# Ammonium fluoride condensation in small structures: dropping the bulk-solid assumption

An etch that runs on HF and NH₃ can deposit ammonium fluoride on the wafer when the wafer is cold enough. The threshold temperature usually written down belongs to a bulk solid, whose surface costs no energy as the solid grows. This tutorial adds the surface energy, derives the first correction, and evaluates it for a mixture at 1 Torr with 10 times more NH₃ than HF.

## The bulk result

Write the reaction in the direction of sublimation:

$$\mathrm{NH_4F(s)\rightarrow NH_3(g)+HF(g)}$$

Let $\Delta H>0$ and $\Delta S>0$ be its standard enthalpy and entropy per mole of salt, at the standard pressure $p_0$ = 100000 Pa. The premises are:

- Both gases are ideal, and HF is present as single molecules.
- $\Delta H$ and $\Delta S$ do not depend on temperature.
- The solid is pure and has a fixed molar volume $V_m$. Its bulk Gibbs energy per mole is taken as independent of pressure.
- The gas is a large reservoir, so condensation does not change the partial pressures.

The Gibbs energy of the reaction at the actual partial pressures is

$$g(T)=\Delta H-T\Delta S+RT\ln Q,\qquad Q=\frac{p_{\mathrm{NH_3}}\,p_{\mathrm{HF}}}{p_0^2}.$$

Condensation runs the reaction backwards. Moving $dn$ moles from gas to bulk solid therefore changes the Gibbs energy by $-g\,dn$, and condensation is favourable when $g>0$. With the abbreviation

$$D=\Delta S-R\ln Q,$$

which is positive for $Q<1$, the condition $g>0$ reads $\Delta H-TD>0$, or

$$T<T_b=\frac{\Delta H}{D}=\frac{\Delta H}{\Delta S-R\ln\left(p_{\mathrm{NH_3}}p_{\mathrm{HF}}/p_0^2\right)}.$$

This is the bulk condensation temperature.

## Where the bulk assumption enters

The step from "gas becomes solid" to "the Gibbs energy changes by $-g\,dn$" counts the material and leaves out its surface. Let $A$ be the area between salt and gas, and $\gamma$ the surface energy per area. Take $\gamma$ to be the same for all surface orientations, and independent of curvature, temperature and gas pressures. The temperature premise is relaxed later.

For $n$ moles of salt formed from the reservoir, the change in Gibbs energy is, up to a constant,

$$\Phi=-n\,g(T)+\gamma A.$$

The constant holds the energy of any interface whose area stays fixed, such as that between a salt film and the wall it covers. Since the volume is $V=nV_m$, the derivative is

$$\frac{d\Phi}{dn}=-g(T)+\gamma V_m\kappa,\qquad \kappa=\frac{dA}{dV}.$$

The quantity $\kappa$ is the area gained per volume added. The bulk result sets $\kappa=0$. That holds for a flat film that thickens evenly, because its free area stays the same. It does not hold for a grain or for a film inside a narrow hole.

## The first correction

Growth lowers $\Phi$ when $g>\gamma V_m\kappa$. Inserting $g=\Delta H-TD$ gives $TD<\Delta H-\gamma V_m\kappa$, so the threshold becomes

$$T_\kappa=\frac{\Delta H-\gamma V_m\kappa}{D}=T_b\left(1-\frac{\gamma V_m\kappa}{\Delta H}\right).$$

The shift is

$$\delta T=T_\kappa-T_b=-\frac{\gamma V_m\kappa}{D}.$$

Under the stated premises the shift is linear in $\kappa$. Two readings follow:

- The relative shift $\delta T/T_b$ contains $\Delta H$, but neither $\Delta S$ nor the pressures.
- The shift in kelvin contains $\Delta S$ and the pressures through $D$, but not $\Delta H$.

The sign is set by geometry. If growth creates free area, the threshold falls. If growth removes free area, the threshold rises.

### A spherical grain

A free grain of radius $r$ has $A=4\pi r^2$ and $V=4\pi r^3/3$. Hence $dA=8\pi r\,dr$ and $dV=4\pi r^2\,dr$, so

$$\kappa=\frac{2}{r},\qquad \delta T=-\frac{2\gamma V_m}{rD}.$$

The grain needs a colder wafer than the flat film does.

### A film lining a round hole

Take a long hole of radius $b$ and length $L$, lined evenly with salt so that an open radius $a<b$ remains. Leave out the ends. Then $A=2\pi aL$ and $V=\pi(b^2-a^2)L$. Growth reduces $a$, with $dA=2\pi L\,da$ and $dV=-2\pi aL\,da$, so

$$\kappa=-\frac{1}{a},\qquad \delta T=+\frac{\gamma V_m}{aD}.$$

The lining can grow at a temperature at which a flat film sublimates. At equal radius its shift is half as large as that of the grain and has the opposite sign.

## Size of the correction in the mixture

Let $P$ be the sum of the two partial pressures and $\rho=p_{\mathrm{NH_3}}/p_{\mathrm{HF}}$. Then

$$p_{\mathrm{HF}}=\frac{P}{1+\rho},\qquad p_{\mathrm{NH_3}}=\frac{\rho P}{1+\rho},\qquad Q=\frac{\rho}{(1+\rho)^2}\frac{P^2}{p_0^2}.$$

For $P$ = 1 Torr and $\rho$ = 10, the partial pressures are 0.0909 Torr of HF and 0.909 Torr of NH₃.

The numbers below belong to a model salt with the stoichiometry of ammonium fluoride. Its parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $\Delta H$ | 150 kJ/mol |
| $\Delta S$ | 290 J/(mol K) |
| $\gamma$ | 0.1 J/m² |
| $V_m$ | 40 cm³/mol |

They give $D$ = 421 J/(mol K) and a bulk threshold $T_b$ = 356.5 K.

For a grain of radius 5 nm, the correction is −3.80 K. The threshold drops to 352.6 K, a relative change of −1.07 %. For a lined hole with the same open radius, the correction is 1.90 K and the threshold rises to 358.4 K.

| Radius $r$ or $a$ (nm) | Shift for grain (K) | Shift for lining (K) |
|---|---|---|
| 5 | −3.80 | 1.90 |
| 10 | −1.90 | 0.951 |
| 20 | −0.951 | 0.475 |

The formula can also be turned around to find where the bulk result suffices. If a shift of magnitude $\tau$ is acceptable, a grain must have at least the radius

$$r_\tau=\frac{2\gamma V_m}{D\tau}.$$

For $\tau$ = 1 K this radius is 19.0 nm in the model.

How do the thresholds of the grain and the lining approach the bulk value as the radius grows? The plot shows $T_\kappa$ for both geometries against their radius, with $P$ = 1 Torr, $\rho$ = 10 and the assumed parameters of the model salt held fixed. The grain's threshold rises towards $T_b$ from below and the lining's falls towards it from above, with the grain twice as far from $T_b$ at every radius.

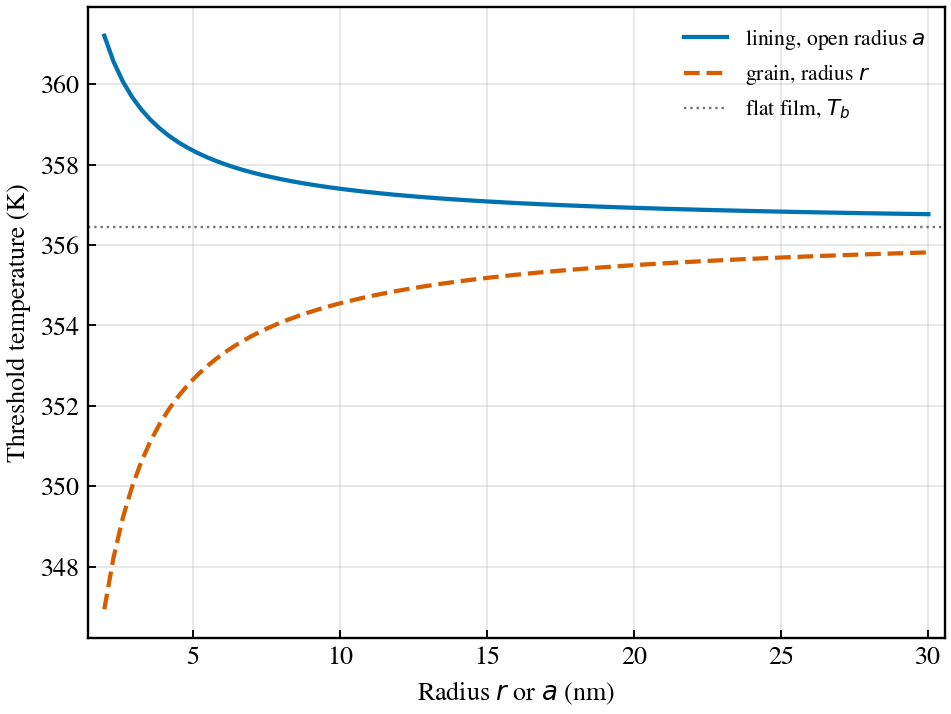

## The same correction expressed as pressure

A process engineer may prefer to hold the wafer temperature and adjust the pressure. At fixed $T$, the growth condition $g>\gamma V_m\kappa$ becomes

$$RT\ln Q>T\Delta S-\Delta H+\gamma V_m\kappa.$$

The threshold value of $Q$ is thus multiplied by $\exp(\gamma V_m\kappa/RT)$ relative to a flat film. At fixed composition $Q$ is proportional to $P^2$, so the threshold total pressure is multiplied by the square root of that factor:

$$\frac{P_\kappa}{P_{\mathrm{flat}}}=\exp\left(\frac{\gamma V_m\kappa}{2RT}\right).$$

Hold the model wafer at $T_b$, where the flat film has its threshold at 1 Torr. The grain of radius 5 nm then needs 1.31 Torr. The lining with open radius 5 nm has its threshold at 0.874 Torr. For the grain, a temperature shift of 1.07 % in magnitude corresponds to a pressure change of 31.0 %.

## Why the threshold is a tipping point

At $T=T_\kappa$ the derivative $d\Phi/dn$ vanishes, so the salt neither gains nor loses by growing. This balance is unstable in both curved geometries:

- **Grain.** Growth increases $r$, which lowers $\kappa=2/r$ and raises the threshold. A grain that starts to grow at constant temperature and pressure moves further into the growth region. A grain that starts to shrink moves further out of it.
- **Lining.** Growth reduces $a$, which makes $\kappa=-1/a$ more negative and again raises the threshold. A lining that starts to grow continues towards closure of the hole, as long as it stays even and the gas supply keeps its partial pressures.

For a wafer held at $T_b+\tau$, the lining is at its tipping point when the open radius is

$$a_\tau=\frac{\gamma V_m}{D\tau}.$$

With $\tau$ = 1 K, the model gives $a_\tau$ = 9.51 nm. Consider two holes at this temperature.

A hole of radius 8 nm is narrower than $a_\tau$. Any even lining leaves an open radius smaller still, so it grows. A flat film on the top surface of the same wafer sublimates, because the wafer is above $T_b$.

A hole of radius 12 nm is wider than $a_\tau$. A thin lining sublimates, while one thicker than $b-a_\tau$ = 2.49 nm grows.

The consequence for a bake is direct. If the partial pressures are unchanged, heating just past $T_b$ removes a flat film but can leave the salt in a narrow hole. To remove the lining, the temperature must exceed the threshold for its present open radius. Once sublimation starts, $a$ increases and the threshold falls, so removal continues at constant temperature.

## What happens to the rule of equal partial pressures

At fixed $P$, write $p_{\mathrm{HF}}=xP$ and $p_{\mathrm{NH_3}}=(1-x)P$. The product of the pressures is proportional to $x(1-x)$, which has its maximum at $x=1/2$. For positive $\Delta H$ and $D$, a larger $Q$ reduces $D$ and raises $T_b$. The bulk threshold is therefore greatest for equal partial pressures.

In $T_\kappa$ the composition still appears in $D$ alone, because $\gamma$ was taken as independent of the gas. As long as $\Delta H-\gamma V_m\kappa$ is positive, the maximum stays at equal partial pressures. Curvature changes the height of the maximum and leaves its position.

This allows a comparison between two effects. For equal partial pressures at the same total pressure, the model has a bulk threshold of 364.4 K. The unequal mixture therefore lowers the threshold by 7.97 K. The curvature of the 5 nm grain lowers it by a further 3.80 K, which is the smaller of the two reductions.

The two effects match at a certain radius $r_*$. There, a grain in the equal mixture has the same threshold as a flat film in the unequal one. Let $D_1$ be the value of $D$ for $\rho=1$, and $T_1=\Delta H/D_1$. The matching condition is

$$T_1\left(1-\frac{2\gamma V_m}{r_*\Delta H}\right)=T_b.$$

Since $T_b/T_1=D_1/D$ and $D-D_1=R\ln[(1+\rho)^2/(4\rho)]$, this gives

$$r_*=\frac{2\gamma V_m}{RT_b\ln\left[(1+\rho)^2/(4\rho)\right]}.$$

For the model mixture $r_*$ = 2.44 nm. Grains larger than this are affected less by their curvature than a flat film is by the unequal composition, when both start from the flat film in the equal mixture.

## Does a temperature-dependent surface energy matter?

The derivation held $\gamma$ constant. Now let it vary linearly around the bulk threshold:

$$\gamma(T)=\gamma_b+\gamma'(T-T_b).$$

With $T=T_b+\delta T$ and $\Delta H=T_bD$, the threshold condition $\Delta H-TD=\gamma(T)V_m\kappa$ becomes

$$-D\,\delta T=V_m\kappa\left(\gamma_b+\gamma'\delta T\right),$$

and hence

$$\delta T=-\frac{\gamma_bV_m\kappa}{D+\gamma'V_m\kappa}.$$

Expanding in $\kappa$ returns $-\gamma_bV_m\kappa/D$ as the first term. The slope $\gamma'$ enters from the second order onward. The first correction therefore needs the surface energy at $T_b$ and no knowledge of its slope.

For an assumed slope of −0.0001 J/(m² K) and $\gamma_b$ equal to the value of $\gamma$ in the table, the shift for the 5 nm grain changes from −3.802 K to −3.817 K. The slope alters the correction by 0.38 % of its own size.

## Applying the correction

1. Compute $D=\Delta S-R\ln Q$ from the two partial pressures, and the bulk threshold $T_b=\Delta H/D$.
2. Identify how the free area changes as salt is added: $\kappa=0$ for a flat film, $2/r$ for a spherical grain, and $-1/a$ for an even lining in a long round hole.
3. Add $\delta T=-\gamma V_m\kappa/D$ to $T_b$.
4. To prevent growth of salt already present, keep the wafer above the highest threshold among the geometries on it. With flat films and lined holes present, that threshold belongs to the lining with the smallest open radius.